\section*{Permittivity of a glass film from two-level systems}

\textbf{Conventions.} Fields vary as $e^{-i\omega t}$ and the relative permittivity is $\varepsilon=\varepsilon'+i\varepsilon''$, so a passive film has $\varepsilon''\ge 0$. The two-level systems (TLS) add a small part to a background $\varepsilon_b$ that is real and independent of $T$ and $\omega$. All results are to first order in that part, so $\delta\varepsilon'/\varepsilon'$ means $\delta\varepsilon'/\varepsilon_b$ and $\tan\delta=\varepsilon''/\varepsilon_b$. $\mathrm{P}\!\int$ is a principal value and $\psi$ is the digamma function.

\subsection*{Problem 1. One two-level system}
A charge tunnels between two wells with asymmetry $\Delta\ge0$ and tunnel splitting $\Delta_0>0$. The dipole component along the field $\mathcal E$ is $\pm m$:
\begin{equation}
H=\tfrac12(\Delta\sigma_z+\Delta_0\sigma_x)-m\mathcal E\sigma_z .
\end{equation}
Find the linear polarizability, given that populations relax to equilibrium with time $\tau$ and that the resonance line is sharp.

\textbf{Solution.} Let $E=\sqrt{\Delta^2+\Delta_0^2}$ and $u=\Delta_0/E$. In the eigenbasis $H_0=\frac12E s_z$ and
\begin{equation}
\sigma_z=\frac{\Delta}{E}s_z-\frac{\Delta_0}{E}s_x .
\end{equation}
The $s_x$ part drives transitions with dipole matrix element of magnitude $mu$. The population difference, lower minus upper, is $\tanh(E/2k_BT)$. Linear response gives
\begin{equation}
\alpha_{\rm res}=m^2u^2\tanh\frac{E}{2k_BT}\left[\frac1{E-\hbar\omega-i0}+\frac1{E+\hbar\omega+i0}\right].
\end{equation}
The $s_z$ part shifts the splitting by $\delta E=-2m\mathcal E\Delta/E$. Equilibrium is $\langle s_z\rangle=-\tanh(E/2k_BT)$, so its target value moves by
\begin{equation}
\delta s_{\rm eq}=\frac{m\mathcal E}{k_BT}\frac{\Delta}{E}\,\mathrm{sech}^2\frac{E}{2k_BT}.
\end{equation}
From $\dot{\delta s}=-(\delta s-\delta s_{\rm eq})/\tau$ follows $\delta s=\delta s_{\rm eq}/(1-i\omega\tau)$. The induced dipole is $m(\Delta/E)\delta s$, hence
\begin{equation}
\alpha_{\rm rel}=\frac{m^2(1-u^2)}{k_BT}\,\mathrm{sech}^2\frac{E}{2k_BT}\,\frac1{1-i\omega\tau}.
\end{equation}
Check: at $\omega=0$ the sum $\alpha_{\rm res}+\alpha_{\rm rel}$ equals the second field derivative of $k_BT\ln[2\cosh(E(\mathcal E)/2k_BT)]$ at $\mathcal E=0$, where $E(\mathcal E)^2=(\Delta-2m\mathcal E)^2+\Delta_0^2$. This is the isothermal polarizability.

\subsection*{Problem 2. Resonant loss of the ensemble}
The density of TLS per volume is $\bar P\,d\Delta\,d\Delta_0/\Delta_0$ with constant $\bar P$. Dipoles of effective moment $p$, local-field factor included, point in random directions. Find the resonant loss tangent.

\textbf{Solution.} Change variables to $(E,u)$ with $\Delta=E\sqrt{1-u^2}$, $\Delta_0=Eu$. The Jacobian is $E/\sqrt{1-u^2}$, so
\begin{equation}
\frac{\bar P\,d\Delta\,d\Delta_0}{\Delta_0}=\frac{\bar P\,dE\,du}{u\sqrt{1-u^2}},\qquad 0<u<1 .
\end{equation}
Orientation gives $\langle m^2\rangle=p^2/3$. The resonant weight is
\begin{equation}
\int_0^1\frac{u^2\,du}{u\sqrt{1-u^2}}=1 .
\end{equation}
For $\omega>0$ the imaginary part of the bracket in $\alpha_{\rm res}$ is $\pi\delta(E-\hbar\omega)$. Therefore
\begin{equation}
\tan\delta_{\rm res}=\delta_0\tanh\frac{\hbar\omega}{2k_BT},\qquad
\delta_0=\frac{\pi\bar Pp^2}{3\varepsilon_0\varepsilon_b}.
\end{equation}
So $\delta_0$ is the resonant loss tangent at $T\to0$ and fixed $\omega$.

\subsection*{Problem 3. Resonant permittivity and frequency shift}
Find the change of $\varepsilon'$ that belongs to this loss. Then find the shift of a resonator whose electric energy lies in the film to a fraction $F$. The spectrum of $E$ ends at a cutoff far above $k_BT$ and $\hbar\omega$.

\textbf{Solution.} The Kramers--Kronig relation, with $E=\hbar\Omega$ and the value at $T=0$ subtracted, reads
\begin{equation}
\frac{\varepsilon'(T)-\varepsilon'(0)}{\varepsilon_b}=\frac{2\delta_0}{\pi}J,\qquad
J=\mathrm{P}\!\!\int_0^\infty\!\frac{x\,[\tanh(x/2)-1]}{x^2-z^2}\,dx,
\end{equation}
with $x=E/k_BT$ and $z=\hbar\omega/k_BT$. The subtraction makes the integrand decay exponentially, so the cutoff may go to infinity.

\emph{Step 1.} Cut the integral at $X$. The part with $-1$ gives $-\ln(X/z)$ for $X\to\infty$. In the other part write
\begin{equation}
\frac{x}{x^2-z^2}=\frac1x+\frac{z^2}{x(x^2-z^2)} .
\end{equation}
The first term gives $\int_0^X\tanh(x/2)\,dx/x=\ln X+C+o(1)$ with a constant $C$.

\emph{Step 2.} For the second term use
\begin{equation}
\tanh\frac x2=\sum_{n=0}^\infty\frac{4x}{x^2+\nu_n^2},\qquad \nu_n=(2n+1)\pi .
\end{equation}
Since $\mathrm{P}\!\int_0^\infty dx/(x^2-z^2)=0$, each $n$ contributes $-2\pi z^2/[\nu_n(\nu_n^2+z^2)]$. With $y=z/2\pi$ the sum is
\begin{equation}
-\sum_{n=0}^\infty\frac{y^2}{(n+\frac12)[(n+\frac12)^2+y^2]}
=\psi(\tfrac12)-\mathrm{Re}\,\psi(\tfrac12+iy).
\end{equation}

\emph{Step 3.} Together $J=\ln z+C+\psi(\frac12)-\mathrm{Re}\,\psi(\frac12+iy)$. For $z\to\infty$ we have $J\to0$ and $\mathrm{Re}\,\psi(\frac12+iy)-\ln y\to0$. This fixes $C+\psi(\frac12)=-\ln2\pi$, and
\begin{equation}
J=\ln y-\mathrm{Re}\,\psi(\tfrac12+iy),\qquad y=\frac{\hbar\omega}{2\pi k_BT}.
\end{equation}

\emph{Resonator.} First-order perturbation gives $\delta f/f=-\frac F2\,\delta\varepsilon'/\varepsilon'$. With $\delta f=f(T)-f(0)$ and the prefactor evaluated at fixed $\omega$,
\begin{equation}
\frac{\delta f}{f}=\frac{F\delta_0}{\pi}\left[\mathrm{Re}\,\psi\!\left(\frac12+\frac{\hbar\omega}{2\pi i k_BT}\right)-\ln\frac{\hbar\omega}{2\pi k_BT}\right].
\end{equation}
The arguments $\frac12\pm iy$ are complex conjugates and give the same real part.

\emph{Limit $\hbar\omega\ll k_BT$.} The sum in Step 2 is bounded in magnitude by $y^2\sum(n+\frac12)^{-3}=7\zeta(3)y^2$. Hence
\begin{equation}
\left(\frac{\delta\varepsilon'}{\varepsilon'}\right)_{\rm res}=-\frac{2\delta_0}{\pi}\ln T+\text{const},
\end{equation}
with an error of at most $(2\delta_0/\pi)\,7\zeta(3)y^2$.

\subsection*{Problem 4. One-phonon relaxation}
A strain $e$ couples through $\gamma e\sigma_z$. Find the relaxation rate for Debye phonons, and average the relaxation response over $u$.

\textbf{Solution.} A mode of branch $\alpha$ with frequency $\Omega$ and speed $v_\alpha$ has strain amplitude $(\Omega/v_\alpha)\sqrt{\hbar/2\rho V\Omega}$, where $\rho$ is the mass density and $V$ the volume. The transition element carries the factor $u$. The mode density is $V\Omega^2/2\pi^2v_\alpha^3$. The golden rule, with emission plus absorption weighted by $2n+1=\coth(E/2k_BT)$, gives
\begin{equation}
\frac1\tau=\frac{u^2}{\tau_{\min}},\qquad
\frac1{\tau_{\min}}=\sum_\alpha\frac{\gamma_\alpha^2E^3}{2\pi\rho v_\alpha^5\hbar^4}\coth\frac{E}{2k_BT}.
\end{equation}
The fastest TLS at given $E$ are the symmetric ones, $u=1$. With $E=xk_BT$ and a reference temperature $T_1$,
\begin{equation}
\frac1{\tau_{\min}}=\Gamma_1\left(\frac T{T_1}\right)^3x^3\coth\frac x2,\qquad
\Gamma_1=\sum_\alpha\frac{\gamma_\alpha^2(k_BT_1)^3}{2\pi\rho v_\alpha^5\hbar^4}.
\end{equation}
At fixed $x$, $\tau_{\min}\propto T^{-3}$. Let $b=\omega\tau_{\min}$ and $t=u^2$, so that $\omega\tau=b/t$. Summing $\alpha_{\rm rel}$ over the ensemble yields
\begin{equation}
\left(\frac{\delta\varepsilon}{\varepsilon_b}\right)_{\rm rel}=\frac{\delta_0}{\pi}\int_0^\infty\!dx\,\mathrm{sech}^2\frac x2\;S(b),\qquad
S(b)=\frac12\int_0^1\frac{\sqrt{1-t}}{t-ib}\,dt .
\end{equation}
The substitution $s=\sqrt{1-t}$ gives $S=q\,\mathrm{artanh}(1/q)-1$ with $q=\sqrt{1-ib}$. Put $b=\sinh2\eta$. Then $q=\cosh\eta-i\sinh\eta$, and $\mathrm{artanh}(1/q)=L+i\Theta$ with
\begin{equation}
L=-\tfrac12\ln\tanh\tfrac\eta2,\qquad \Theta=\tfrac\pi4-\arctan\tanh\tfrac\eta2 .
\end{equation}
Separated,
\begin{align}
\mathrm{Re}\,S&=L\cosh\eta+\Theta\sinh\eta-1,\\
\mathrm{Im}\,S&=\Theta\cosh\eta-L\sinh\eta .
\end{align}
For $b\to0$, $\eta\to b/2$, so $\mathrm{Re}\,S\to\frac12\ln(4/b)-1$ and $\mathrm{Im}\,S\to\pi/4$.

\subsection*{Problem 5. Slopes, minimum and plateau}
Add both parts for $\hbar\omega\ll k_BT$. Show that $\varepsilon'$ has one minimum in $T$, that its slopes against $\ln T$ tend to the ratio $-2:1$, and that the relaxation loss tends to $\delta_0/2$.

\textbf{Solution.} Define
\begin{equation}
B=\frac{\omega}{\Gamma_1}\left(\frac{T_1}{T}\right)^3,\qquad b=\frac{B}{x^3\coth(x/2)} .
\end{equation}
At fixed $x$, $d/d\ln T=-3\,b\,d/db$. Let $V=-b\,d\,\mathrm{Re}\,S/db$. Differentiating the integral for $S$ and setting $t=bv$,
\begin{equation}
V(b)=\int_0^{1/b}\frac{v\sqrt{1-bv}}{(1+v^2)^2}\,dv .
\end{equation}
In closed form,
\begin{equation}
V=\tfrac12-\tfrac12\tanh2\eta\,(\Theta\cosh\eta+L\sinh\eta).
\end{equation}
The total slope is
\begin{equation}
\frac{d}{d\ln T}\frac{\delta\varepsilon'}{\varepsilon'}=\frac{\delta_0}{\pi}\,[-2+3W(B)],\qquad
W(B)=\int_0^\infty\!dx\,\mathrm{sech}^2\frac x2\;V(b).
\end{equation}

\emph{One minimum.} In the integral for $V$ both the upper limit and the integrand fall as $b$ grows. So $V$ falls steadily from $\frac12$ at $b\to0$ to $0$ at $b\to\infty$. Since $\int_0^\infty\mathrm{sech}^2(x/2)\,dx=2$, dominated convergence shows that $W$ falls steadily from $1$ to $0$ as $B$ runs from $0$ to $\infty$. $B$ falls with $T$, so the slope rises with $T$ and vanishes once, at
\begin{equation}
W(B_m)=\tfrac23,\qquad T_m=T_1\left(\frac{\omega}{\Gamma_1B_m}\right)^{1/3}.
\end{equation}
$B_m$ is a pure number, 0.4513. The minimum moves as $T_m\propto\omega^{1/3}$.

\emph{Slopes.} In the two limits
\begin{equation}
\frac{d}{d\ln T}\frac{\delta\varepsilon'}{\varepsilon'}\to
\begin{cases}
-2\,\delta_0/\pi, & B\gg1\ \text{(cold side)},\\
+\,\delta_0/\pi, & B\ll1\ \text{(warm side)}.
\end{cases}
\end{equation}
The resonant part gives $-2$ on both sides. The relaxation part adds $3$ on the warm side, one unit for each power of $T$ in $1/\tau_{\min}$.

\emph{Loss.} From the integral for $S$,
\begin{equation}
\mathrm{Im}\,S=\frac12\int_0^{1/b}\frac{\sqrt{1-bv}}{1+v^2}\,dv ,
\end{equation}
which rises steadily to $\pi/4$ as $b\to0$. Therefore
\begin{equation}
\tan\delta_{\rm rel}\to\frac{\delta_0}{\pi}\cdot2\cdot\frac\pi4=\frac{\delta_0}2\qquad(B\ll1),
\end{equation}
approached from below on warming. The plateau depends neither on $\omega$ nor on $\Gamma_1$, because the density $du/u$ of tunnel splittings at small $u$ spreads the relaxation times evenly on a logarithmic scale.

\subsection*{Problem 6. A vitreous-silica film at audio frequency}
A capacitor is filled by a model glass film that stands for vitreous silica. The drive is at 1000 Hz and $T$ runs from 0.01 K to 1 K. Assumed model parameters are $\delta_0=$ 0.001 and $\Gamma_1=$ 10000 s$^{-1}$ at the assumed reference temperature $T_1=$ 0.1 K. Find the temperature of minimum capacitance, the course of $\varepsilon'$ and the loss. Take the premises of Problems 1--5 to hold over the whole range.

\textbf{Solution.}

\emph{Regime.} $\hbar\omega/k_B$ is 48.0 nK. At the lowest temperature the bound $7\zeta(3)y^2$ lies below one millionth, so the logarithmic form of the resonant part applies with that accuracy in $J$.

\emph{Minimum.} With $\omega=2\pi f$, Problem 5 gives
\begin{equation}
T_m=T_1\left(\frac{\omega}{\Gamma_1B_m}\right)^{1/3},
\end{equation}
which is 0.112 K and lies inside the range. The film fills the capacitor, so $\delta C/C=\delta\varepsilon'/\varepsilon'$ and the capacitance is smallest there.

\emph{Course of $\varepsilon'$.} Let $R(B)=\int_0^\infty dx\,\mathrm{sech}^2(x/2)\,\mathrm{Re}\,S(b)$. Relative to the minimum,
\begin{equation}
\frac{\varepsilon'(T)-\varepsilon'(T_m)}{\varepsilon_b}=\frac{\delta_0}{\pi}\left[-2\ln\frac T{T_m}+R(B)-R(B_m)\right].
\end{equation}
The loss is
\begin{equation}
\frac{\tan\delta}{\delta_0}=\tanh\frac{\hbar\omega}{2k_BT}+\frac1\pi\int_0^\infty\!dx\,\mathrm{sech}^2\frac x2\;\mathrm{Im}\,S(b).
\end{equation}
Numerical integration gives the following table. The slope is that of $\delta\varepsilon'/\varepsilon'$ against $\ln T$, in units of $\delta_0/\pi$; the change is $[\varepsilon'(T)-\varepsilon'(T_m)]/\varepsilon_b$ in parts per million.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & slope & change (ppm) & $\tan\delta/\delta_0$\\
\hline
0.01 & -1.996 & 1043.0 & 0.0040\\
0.03 & -1.696 & 373.6 & 0.0658\\
0.1 & -0.135 & 2.3 & 0.3022\\
0.3 & 0.731 & 135.9 & 0.4473\\
1 & 0.954 & 470.5 & 0.4904\\
\end{tabular}
\end{center}

\emph{Reading.} The slope changes sign at $T_m$. Its end values have the ratio -2.09, against the limiting ratio $-2$. Per decade of temperature the limiting slopes amount to a fall of 1466 ppm on the cold side and a rise of 733 ppm on the warm side. At 1 K the loss tangent is 98.1 percent of the plateau value $\delta_0/2$.

The change $[\varepsilon'(T)-\varepsilon'(T_m)]/\varepsilon_b$ is plotted against temperature for a drive at 1000 Hz, with $\delta_0=$ 0.001 and $\Gamma_1=$ 10000 s$^{-1}$ at $T_1=$ 0.1 K. The points are the full result at the temperatures of the table and at $T_m$; the line joins the limiting forms, with $R=0$ on the cold side and the small-$b$ form of $\mathrm{Re}\,S$ on the warm side. The points approach the line at both ends and lie above its corner near $T_m$, where the steep fall gives way to the gentler rise.

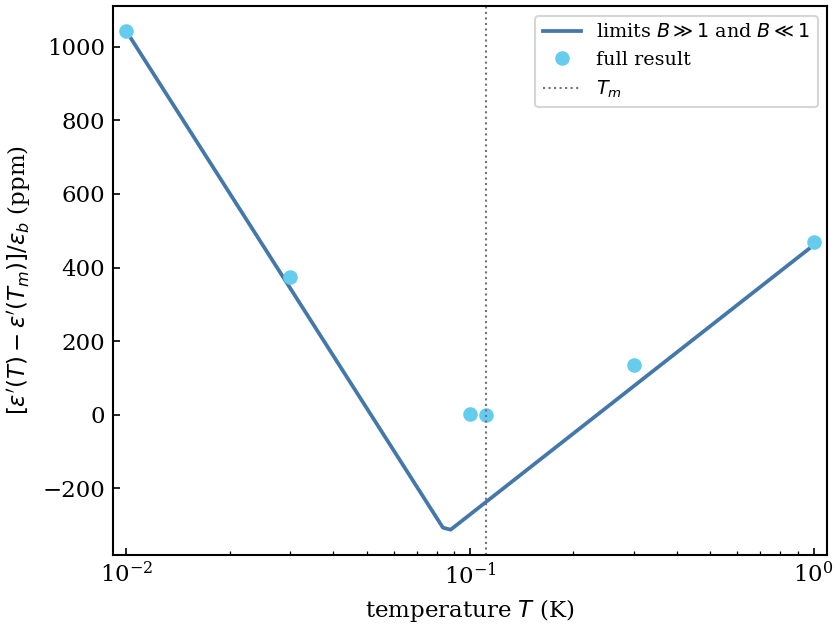

\emph{Inversion.} In this model a measured plateau yields $\delta_0$, and the measured minimum then yields the phonon coupling through
\begin{equation}
\Gamma_1=\frac{\omega}{B_m}\left(\frac{T_1}{T_m}\right)^3 .
\end{equation}
The warm-side slope must equal $2/\pi$ times the plateau loss, since both are fixed by $\delta_0$. This relation contains no free parameter and tests the model.